\section{The X-parameter form from time invariance and linearisation}

A two-port driven by one large tone responds to a small wave of the same frequency through two coefficients. One multiplies the phasor of the small wave, and the other multiplies its complex conjugate. We derive this form first from a symmetry of the steady-state phasor map and then from the linearised circuit equations.

\subsection{Conventions and statement}

Let $v_p(t)$ and $i_p(t)$ be the deviations of voltage and current from their quiescent values at port $p=1,2$, with the current counted into the port. For a real, positive reference resistance $Z_0$ the incident and outgoing waves are
\begin{equation}
a_p=\frac{v_p+Z_0 i_p}{2\sqrt{Z_0}},\qquad
b_p=\frac{v_p-Z_0 i_p}{2\sqrt{Z_0}} .
\label{eq:waves}
\end{equation}
Phasors are peak values with time factor $e^{+j\omega t}$, and a bar denotes complex conjugation. With $T=2\pi/\omega$,
\begin{equation}
a_p(t)=\mathrm{Re}\left(A_p e^{j\omega t}\right),\qquad
B_2=\frac{2}{T}\int_0^T b_2(t)\,e^{-j\omega t}\,dt .
\label{eq:phasors}
\end{equation}
A wave of phasor $A$ carries the mean power $|A|^2/2$. We call $A_1$ the drive and $A_2$ the probe. No other wave is incident, so at every other frequency, zero included, both ports are terminated in $Z_0$. The bias sources are constant and belong to the two-port. For $A_1\neq0$ the phase factor of the drive is
\begin{equation}
P=\frac{A_1}{|A_1|}=e^{j\varphi},\qquad \overline{P}=P^{-1}.
\end{equation}

The result to be derived is that, to first order in $A_2$,
\begin{equation}
B_2=X^F P+X^S A_2+X^T P^2\,\overline{A_2}.
\label{eq:xform}
\end{equation}
The X-parameters $X^F$, $X^S$ and $X^T$ depend on $|A_1|$, $\omega$ and the bias, and are independent of $\varphi$ and $A_2$. The first has the dimension of a wave, and the other two are pure numbers.

\subsection{First derivation: symmetry of the phasor map}

Suppose that each pair of incident phasors under consideration produces a single steady state of period $T$. The outgoing phasor is then a function
\begin{equation}
B_2=F(A_1,A_2).
\end{equation}
Suppose also that the two-port is time invariant: if $a_p(t)$ produce $b_2(t)$, then $a_p(t+t_0)$ produce $b_2(t+t_0)$ for every $t_0$. By Eq.~\eqref{eq:phasors} this shift multiplies each of $A_1$, $A_2$ and $B_2$ by $e^{j\chi}$, where $\chi=\omega t_0$. Because the steady state is single valued,
\begin{equation}
F\left(A_1e^{j\chi},A_2e^{j\chi}\right)=e^{j\chi}F(A_1,A_2)
\label{eq:symmetry}
\end{equation}
for all real $\chi$. The choice $\chi=-\varphi$ makes the first argument real and positive, and gives
\begin{equation}
F(A_1,A_2)=P\,G(z),\qquad G(z)=F(|A_1|,z),\qquad z=A_2P^{-1}.
\label{eq:reduced}
\end{equation}
No expansion has been made so far. Equation~\eqref{eq:reduced} says that, apart from the overall factor $P$, the phases enter through the phase of the probe relative to the drive.

Now write $z=u+jv$ and assume that $G$ is differentiable at $z=0$ as a function of the two real variables $u$ and $v$. Then
\begin{equation}
G(z)=G(0)+G_u u+G_v v+o(|z|),
\end{equation}
where the partial derivatives $G_u$ and $G_v$, taken at $z=0$, are complex numbers that depend on $|A_1|$. If $G$ is twice continuously differentiable, the remainder is $O(|z|^2)$. Substituting $u=(z+\overline z)/2$ and $v=(z-\overline z)/(2j)$ and collecting terms gives
\begin{equation}
G(z)=X^F+X^S z+X^T\overline z+o(|z|),
\label{eq:taylor}
\end{equation}
with
\begin{equation}
X^F=G(0),\qquad
X^S=\frac{G_u-jG_v}{2},\qquad
X^T=\frac{G_u+jG_v}{2}.
\label{eq:wirtinger}
\end{equation}
It remains to multiply by $P$, as Eq.~\eqref{eq:reduced} requires. Since $\overline z=\overline{A_2}\,P$, we have
\begin{equation}
Pz=A_2,\qquad P\,\overline z=P^2\,\overline{A_2},
\end{equation}
and Eq.~\eqref{eq:xform} follows. The factor $P^2$ makes the last term obey Eq.~\eqref{eq:symmetry}: under a time shift $\overline{A_2}$ acquires $e^{-j\chi}$ and $P^2$ acquires $e^{2j\chi}$, so their product turns as $B_2$ does.

The combinations in Eq.~\eqref{eq:wirtinger} are the Wirtinger derivatives $\partial G/\partial z$ and $\partial G/\partial\overline z$. In the original variables,
\begin{equation}
X^S=\left.\frac{\partial F}{\partial A_2}\right|_{A_2=0},\qquad
X^TP^2=\left.\frac{\partial F}{\partial\overline{A_2}}\right|_{A_2=0}.
\label{eq:derivs}
\end{equation}
The condition $X^T=0$ reads $G_v=jG_u$, which is the Cauchy--Riemann condition at $z=0$. Time invariance does not impose it at finite drive, but does impose it in the limit of vanishing drive, provided the first derivatives of $F$ are continuous at $A_1=A_2=0$. In that case $X^TP^2$ tends to a limit independent of $\varphi$. Since $P^2$ takes both values $+1$ and $-1$, the limit is zero. Hence $X^T\to0$, while $X^S$ tends to the small-signal reflection coefficient $S_{22}$.

\subsection{Second derivation: a periodically varying linear circuit}

The second route starts in the time domain and lets the probe have any frequency. Let the circuit have a finite real state vector $x$, made of capacitor charges and inductor fluxes, which obeys
\begin{equation}
\frac{dx}{dt}=f(x,a_1,a_2),\qquad b_2=g(x,a_1,a_2).
\label{eq:state}
\end{equation}
The real functions $f$ and $g$ are continuously differentiable and contain no explicit time.

\paragraph{The driven orbit.}
Put $a_2=0$ and introduce the phase $\theta=\omega t+\varphi$, so that $a_1=|A_1|\cos\theta$. The state equation becomes
\begin{equation}
\omega\frac{dx}{d\theta}=f(x,|A_1|\cos\theta,0),
\end{equation}
in which $\varphi$ no longer appears. Assume that it has a solution $x_0(\theta)$ of period $2\pi$. The output on this orbit is a periodic function $b_2^{(0)}(\theta)$, whose fundamental is $\mathrm{Re}(X^Fe^{j\theta})$ with
\begin{equation}
X^F=\frac1\pi\int_0^{2\pi}b_2^{(0)}(\theta)\,e^{-j\theta}\,d\theta .
\end{equation}
Since $e^{j\theta}=Pe^{j\omega t}$, the orbit contributes $X^FP$ to $B_2$.

\paragraph{The variational equation.}
A small probe $a_2(t)$ changes the state by $\xi$ and the output by $\delta b_2$. To first order,
\begin{equation}
\frac{d\xi}{dt}=J(\theta)\,\xi+k(\theta)\,a_2,\qquad
\delta b_2=c(\theta)\,\xi+d(\theta)\,a_2 .
\label{eq:variational}
\end{equation}
Here the matrix $J=\partial f/\partial x$, the column $k=\partial f/\partial a_2$, the row $c=\partial g/\partial x$ and the scalar $d=\partial g/\partial a_2$ are evaluated on the orbit. All four are real and have period $2\pi$ in $\theta$.

Let $\Phi(\theta,\theta')$ be the transition matrix of $\omega\,d\xi/d\theta=J\xi$. Periodicity of $J$ gives $\Phi(\theta+2\pi,\theta'+2\pi)=\Phi(\theta,\theta')$. Assume that the Floquet multipliers, the eigenvalues of $\Phi(2\pi,0)$, lie strictly inside the unit circle. By Floquet's theorem $\Phi(\theta,\theta-\omega s)$ then decays exponentially with the elapsed time $s$, uniformly in $\theta$. The initial condition is forgotten, and variation of constants gives, for a bounded probe,
\begin{equation}
\delta b_2(t)=d(\theta)\,a_2(t)+\int_0^\infty h(\theta,s)\,a_2(t-s)\,ds,
\label{eq:kernel}
\end{equation}
where
\begin{equation}
h(\theta,s)=c(\theta)\,\Phi(\theta,\theta-\omega s)\,k(\theta-\omega s).
\end{equation}
This kernel is real, periodic in $\theta$ and absolutely integrable in $s$.

\paragraph{Frequency conversion.}
Inserting $e^{j\nu t}$ for $a_2$ in Eq.~\eqref{eq:kernel} gives the output $H(\theta,\nu)e^{j\nu t}$, with
\begin{equation}
H(\theta,\nu)=d(\theta)+\int_0^\infty h(\theta,s)\,e^{-j\nu s}\,ds .
\end{equation}
Being periodic in $\theta$, this function has the Fourier series
\begin{equation}
H(\theta,\nu)=\sum_{n=-\infty}^{\infty}H_n(\nu)\,e^{jn\theta},\qquad
H_n(\nu)=\frac1{2\pi}\int_0^{2\pi}H(\theta,\nu)\,e^{-jn\theta}\,d\theta .
\label{eq:conversion}
\end{equation}
The conversion coefficients $H_n$ are independent of $\varphi$, and they are continuous in $\nu$ because $h$ is absolutely integrable. The phase of the drive enters through $e^{jn\theta}=P^ne^{jn\omega t}$: a shift of frequency by $n\omega$ carries the factor $P^n$.

Take the real probe $a_2=\mathrm{Re}[A_2e^{j(\omega+\Delta)t}]$ with an offset $|\Delta|<\omega/2$. As $d$ and $h$ are real, the response to the real part is the real part of the response:
\begin{equation}
\delta b_2=\mathrm{Re}\sum_n H_n(\omega+\Delta)\,P^nA_2\,e^{j[(n+1)\omega+\Delta]t}.
\end{equation}
Two terms have frequencies whose magnitude lies between $\omega/2$ and $3\omega/2$. The term $n=0$ is at $\omega+\Delta$. The term $n=-2$ is at the negative frequency $-(\omega-\Delta)$, and we may replace it by its conjugate without changing the real part. Including the driven orbit, the output in this band is therefore $\mathrm{Re}[B_2(t)e^{j\omega t}]$ with the envelope
\begin{equation}
B_2(t)=X^FP+H_0(\omega+\Delta)\,A_2e^{j\Delta t}
+\overline{H_{-2}(\omega+\Delta)}\,P^2\,\overline{A_2}\,e^{-j\Delta t}.
\label{eq:envelope}
\end{equation}
At $\Delta=0$ the envelope is constant and equals Eq.~\eqref{eq:xform}, with
\begin{equation}
X^S=H_0(\omega),\qquad X^T=\overline{H_{-2}(\omega)} .
\label{eq:identify}
\end{equation}
The conjugate term is thus the image of the probe at $2\omega-(\omega+\Delta)$, produced by the second harmonic of the periodic response $H$. At zero offset the probe and its image coincide in frequency, but their dependences on the probe phase remain opposite.

\subsection{The ellipse and the extraction of the coefficients}

Hold the drive fixed and write $A_2=\varepsilon Pe^{j\psi}$, with $\varepsilon=|A_2|$ fixed and $\psi$ the phase relative to the drive. Let $X^S=|X^S|e^{j\sigma}$ and $X^T=|X^T|e^{j\eta}$. Equation~\eqref{eq:xform} becomes
\begin{equation}
B_2-X^FP=\varepsilon P\left[|X^S|e^{j(\sigma+\psi)}+|X^T|e^{j(\eta-\psi)}\right].
\label{eq:rotating}
\end{equation}
With $\beta=\varphi+(\sigma+\eta)/2$ and $\gamma=\psi+(\sigma-\eta)/2$, the two terms have the phases $\beta+\gamma$ and $\beta-\gamma$, so that
\begin{equation}
B_2-X^FP=\varepsilon e^{j\beta}\left[\left(|X^S|+|X^T|\right)\cos\gamma
+j\left(|X^S|-|X^T|\right)\sin\gamma\right].
\label{eq:ellipse}
\end{equation}
As $\psi$ advances by $2\pi$, the first-order $B_2$ traces an ellipse centred on $X^FP$. Its major axis makes the angle $\beta$ with the real axis, and its semi-axes are
\begin{equation}
r_+=|A_2|\left(|X^S|+|X^T|\right),\qquad
r_-=|A_2|\,\bigl||X^S|-|X^T|\bigr| .
\label{eq:axes}
\end{equation}
The point moves in the same sense as $A_2$ if $|X^S|>|X^T|$, and in the opposite sense if $|X^S|<|X^T|$. Equal nonzero magnitudes give a line segment, and the vanishing of one coefficient gives a circle. Dividing Eq.~\eqref{eq:rotating} by $A_2$ gives the apparent reflection coefficient $X^S+X^Te^{-2j\psi}$. For $X^T\neq0$ it depends on the probe phase, so no single number $S_{22}$ describes the driven port.

To separate the coefficients, record $B_2$ at $M$ equally spaced phases $\psi_m=2\pi m/M$ and form
\begin{equation}
C_n=\frac1M\sum_{m=0}^{M-1}\frac{B_2(\psi_m)}{P}\,e^{-jn\psi_m}.
\end{equation}
For $M\ge3$ the indices $0$, $1$ and $-1$ are distinct modulo $M$, and Eq.~\eqref{eq:rotating} gives
\begin{equation}
X^F=C_0,\qquad X^S=C_1/\varepsilon,\qquad X^T=C_{-1}/\varepsilon .
\label{eq:extract}
\end{equation}
If $G$ is three times continuously differentiable, its second-order terms $z^2$, $z\overline z$ and $\overline z^{\,2}$ vary as $e^{2j\psi}$, $1$ and $e^{-2j\psi}$. For $M=3$ the indices $\pm2$ coincide with $\mp1$, and these terms leave an error $O(\varepsilon)$ in $X^S$ and $X^T$. For $M\ge4$ they drop out of $C_{\pm1}$, and the error is $O(\varepsilon^2)$.

\subsection{Both routes applied to a bipolar output stage}

We take a model of the output stage of a GaAs bipolar handset amplifier at 1.9 GHz. Its characteristic and all its parameters are assumed, and the results are those of the model. The input is matched, so $v_1=\sqrt{Z_0}\,a_1$. The transistor has transconductance $g_m$, delay $\tau$ and saturation resistance $R_{\mathrm{on}}$. About the quiescent point $(V_Q,I_Q)$ its collector current is
\begin{equation}
I_Q+i_2=\min\left\{\max\left[I_Q+g_mv_1(t-\tau),\,0\right],\;
\frac{V_Q+v_2}{R_{\mathrm{on}}}\right\}.
\end{equation}
Equation~\eqref{eq:waves} gives $v_2=2\sqrt{Z_0}\,a_2-Z_0i_2$, so in saturation $i_2=(V_Q-R_{\mathrm{on}}I_Q+2\sqrt{Z_0}\,a_2)/(Z_0+R_{\mathrm{on}})$. We choose $I_Q=V_Q/(Z_0+2R_{\mathrm{on}})$, which makes cutoff and saturation begin at the same drive, and define
\begin{equation}
U=\sqrt{Z_0}\,I_Q,\qquad
\kappa=\frac{2Z_0}{Z_0+R_{\mathrm{on}}},\qquad
D=\frac{g_m\sqrt{Z_0}\,A_1e^{-j\omega\tau}}{I_Q}=\rho Pe^{-j\omega\tau}.
\end{equation}
The drive level is $\rho=|D|$, and we take $\rho>1$, so that the current is clipped. With $y(t)=\mathrm{Re}(De^{j\omega t})$, the relation $b_2=a_2-\sqrt{Z_0}\,i_2$ becomes
\begin{equation}
b_2=a_2-U\min\left\{\max(y,-1),\;1+\kappa a_2/U\right\}.
\label{eq:model}
\end{equation}

\paragraph{By the phasor map.}
Write $[q]_+=\max(q,0)$. For $\kappa|A_2|<2U$ the minimum in Eq.~\eqref{eq:model} equals $y+[-y-1]_+-[y-\kappa a_2/U-1]_+$. Each bracket is the tip of a sinusoid. For a phasor $W$ of magnitude $w>1$, the tip $[\mathrm{Re}(We^{j\omega t})-1]_+$ has the fundamental $WN(w)$, where $\cos\alpha_w=1/w$ and
\begin{equation}
N(w)=\frac1{\pi w}\int_{-\alpha_w}^{\alpha_w}(w\cos\zeta-1)\cos\zeta\,d\zeta
=\frac{\alpha_w-\sin\alpha_w\cos\alpha_w}{\pi}.
\end{equation}
For $w\le1$ we set $N=0$. The phasor map is then
\begin{equation}
F=A_2-U\left[D-DN(\rho)-WN(|W|)\right],\qquad W=D-\kappa A_2/U .
\label{eq:modelmap}
\end{equation}
Differentiation gives $wN'(w)=\sin(2\alpha_w)/\pi$. With $\partial w/\partial W=\overline W/(2w)$ and $\partial w/\partial\overline W=W/(2w)$,
\begin{equation}
\frac{\partial(WN)}{\partial W}=N+\frac{wN'}{2}=\frac{\alpha_w}{\pi},\qquad
\frac{\partial(WN)}{\partial\overline W}=\frac{W^2}{w^2}\,\frac{\sin2\alpha_w}{2\pi}.
\end{equation}
At $A_2=0$ we have $W^2/w^2=P^2e^{-2j\omega\tau}$. Writing $\alpha=\arccos(1/\rho)$ and using Eq.~\eqref{eq:derivs}, we obtain
\begin{equation}
\begin{aligned}
X^F&=-U\rho\,[1-2N(\rho)]\,e^{-j\omega\tau},\\
X^S&=1-\frac{\kappa\alpha}{\pi},\qquad
X^T=-\frac{\kappa\sin2\alpha}{2\pi}\,e^{-2j\omega\tau}.
\end{aligned}
\label{eq:modelx}
\end{equation}

\paragraph{By frequency conversion.}
The delay acts on the drive and not on the probe, so $h=0$ and $H=d(\theta)=\partial b_2/\partial a_2$. Equation~\eqref{eq:model} has bounded slope in $a_2$, and its corners are crossed at isolated instants. Dominated convergence therefore permits differentiation under the Fourier integral. In saturation, which occupies $|\theta-\omega\tau|<\alpha$ in each period, $d=1-\kappa$, the reflection coefficient of $R_{\mathrm{on}}$. During the rest of the period $d=1$, that of an open circuit. Equation~\eqref{eq:conversion} gives
\begin{equation}
H_0=1-\frac{\kappa\alpha}{\pi},\qquad
H_n=-\frac{\kappa\sin n\alpha}{n\pi}\,e^{-jn\omega\tau}\quad(n\neq0),
\end{equation}
and Eq.~\eqref{eq:identify} reproduces $X^S$ and $X^T$ of Eq.~\eqref{eq:modelx}.

\paragraph{The ellipse of the model.}
The function $\alpha+\sin\alpha\cos\alpha$ increases to $\pi/2$ as $\alpha\to\pi/2$, and $\kappa<2$. Hence $X^S-|X^T|=1-\kappa(\alpha+\sin\alpha\cos\alpha)/\pi$ is positive, and $B_2$ circulates in the same sense as the probe. With $\sigma=0$ and $\eta=\pi-2\omega\tau$, the major axis lies at $\beta=\varphi-\omega\tau+\pi/2$. It is perpendicular to $X^FP$, so the minor axis corresponds to changes in the amplitude of $B_2$ and the major axis to changes in its phase.

Assume $V_Q=3.5$ V, $Z_0=4\ \Omega$, $R_{\mathrm{on}}=0.5\ \Omega$ and $\tau=20$ ps. Then $I_Q=0.700$ A, $\kappa=1.78$, and the phase of $X^T$ is 152.6 degrees. Clipping begins at an output power $U^2/2=0.980$ W. In the table, the gain change is $20\log_{10}[1-2N(\rho)]$, measured from the unclipped gain.

Once clipping begins, the circle traced by $B_2$ quickly flattens into an ellipse, as the curves of $X^S$, $|X^T|$ and $r_-/r_+$ against the drive level at fixed $\kappa=1.78$ show. The coefficient $X^S$ falls steadily from $1$, while $|X^T|$ rises from zero to its maximum $\kappa/(2\pi)=0.283$ at $\rho=\sqrt2$ and then declines. It stays below $X^S$ throughout, so the axis ratio never reaches zero and passes instead through a shallow minimum between the last two drive levels of the table.

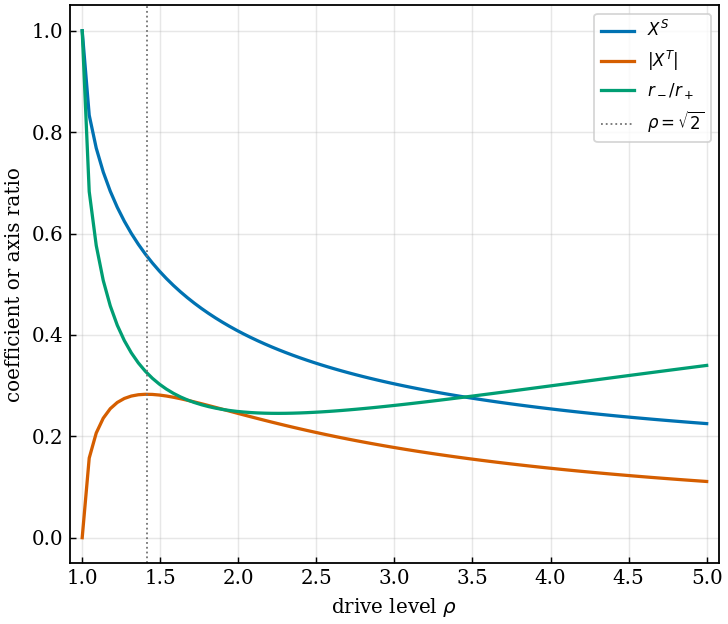

\begin{center}
\begin{tabular}{cccccc}
\hline
$\rho$ & $|X^F|^2/2$ (W) & gain change (dB) & $X^S$ & $|X^T|$ & $r_-/r_+$\\
\hline
1.2 & 1.20 & -0.72 & 0.669 & 0.261 & 0.439\\
1.5 & 1.34 & -2.15 & 0.524 & 0.281 & 0.302\\
3 & 1.53 & -7.61 & 0.303 & 0.178 & 0.261\\
\hline
\end{tabular}
\end{center}

At $\rho=1.5$, a probe with $|A_2|=0.05\,U$ carries 2.45 mW. It gives $r_+=0.0403\,U$ and $r_-=0.0121\,U$, about a centre at the distance $1.17\,U$ from the origin. Applying Eq.~\eqref{eq:extract} with $M=4$ to the nonlinear map \eqref{eq:modelmap} at this probe size returns $|X^S|=0.5243$ and $|X^T|=0.2802$. The values from Eq.~\eqref{eq:modelx} are 0.5241 and 0.2812.

\subsection{What each route assumes}

Both routes take a nonzero drive of a single frequency, constant bias and fixed terminations at all other frequencies. Both work to first order in $A_2$ and make no expansion in $|A_1|$. Both need time invariance, which enters the first as Eq.~\eqref{eq:symmetry} and the second as the absence of explicit time in Eq.~\eqref{eq:state}. Linearity in the probe cannot replace it. The element $b_2=a_2\cos2\omega t$, which has its own clock, is linear and gives $B_2=\overline{A_2}/2$ with no factor $P^2$.

The first route assumes a single-valued steady state of period $T$ whose output phasor is differentiable in the real and imaginary parts of $A_2$. It needs no internal description, so it covers any two-port with these properties, lumped or distributed. It defines the coefficients as derivatives of the phasor map. Since that map is defined at the frequency $\omega$, it makes no statement about an offset probe or about transients.

The second route assumes a finite set of continuously differentiable state equations and a periodic orbit whose Floquet multipliers lie inside the unit circle. In return it gives the coefficients in terms of the circuit Jacobians, and it gives the response to an offset probe, Eq.~\eqref{eq:envelope}.

The premises of the second route imply those of the first near the orbit. A steady state is a fixed point of the map that advances $x$ by one period, and the Jacobian of that map has the Floquet multipliers as its eigenvalues. If no multiplier equals $1$, the implicit function theorem gives a locally unique fixed point that depends differentiably on the real and imaginary parts of $A_2$. The two routes then compute the same derivative, so Eqs.~\eqref{eq:wirtinger} and \eqref{eq:identify} agree. This fixed-point argument also holds for an orbit with a multiplier outside the unit circle, provided none equals $1$. A periodic solution of the circuit equations can therefore obey Eq.~\eqref{eq:xform} and yet be unstable: stability is a premise of the second route and is not a consequence of the X-parameter form.